# Interface charge read from band-edge positions

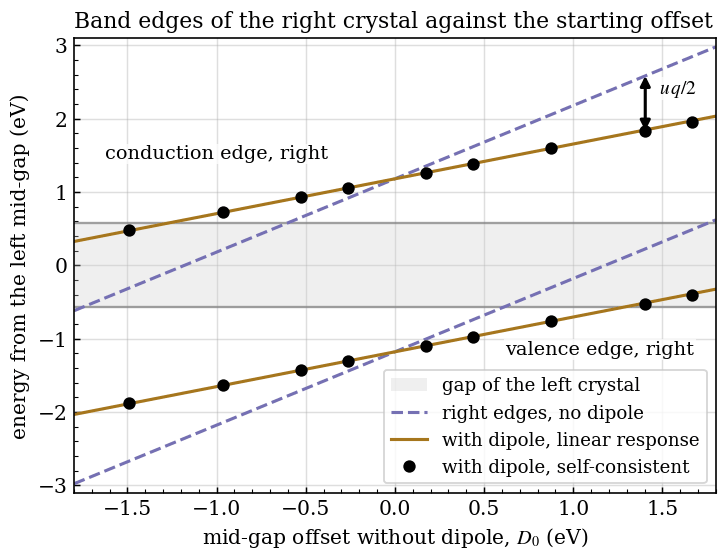

**Figure 1.** Band edges of the right-hand crystal, relative to the mid-gap of the left-hand one, against the mid-gap offset $D_0$ before charge moves. Dashed: no interface dipole. Solid: dipole in linear response. Points: self-consistent charge. Grey: gap of the left crystal. The model joins two-band tight-binding chains (gaps 1.15 and 2.36 eV) into a ring with two interfaces; $q$ is the number of electrons moved to the left side, half across each interface, and $u = 7.2$ eV is the potential step per electron.

## From edge positions to charge

The line-up changes from straddling to staggered when the right valence edge enters the grey band from below. Without a dipole this happens at $D_0 \approx 0.6$ eV; with the dipole, the solid line reaches the same boundary further to the right. At both crossings the actual mid-gap offset $D$ is the same, so their horizontal separation is the part of $D_0$ cancelled by the dipole, $uq/2$. Dividing that separation by $u/2 = 3.6$ eV gives $q \approx 0.19$ electrons. The charge response $\chi = q/D$ is therefore about 0.3 electrons per eV, obtained from energies alone once $u$ is known. Without $u$, the edges fix only the product $u\chi$.

## From charge to edge positions

Counting electrons directly, with $D$ set to ±0.01 eV, gives $\chi = 0.307$ eV⁻¹. Since $D = D_0 - uq/2$, this count predicts the slope of both solid lines:

$$S = \frac{1}{1 + u\chi/2} = \frac{1}{1 + 3.6 \times 0.307} \approx 0.475.$$

The self-consistent points test the prediction far beyond the small offsets used for the count. They stay within 17 meV of the lines, even at the outermost points, so the charge remains nearly proportional to $D$ over the range sampled. A small-signal charge count thus predicts where the line-up changes type.

Time and hardware: a run of the calculation behind this took 0.22 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
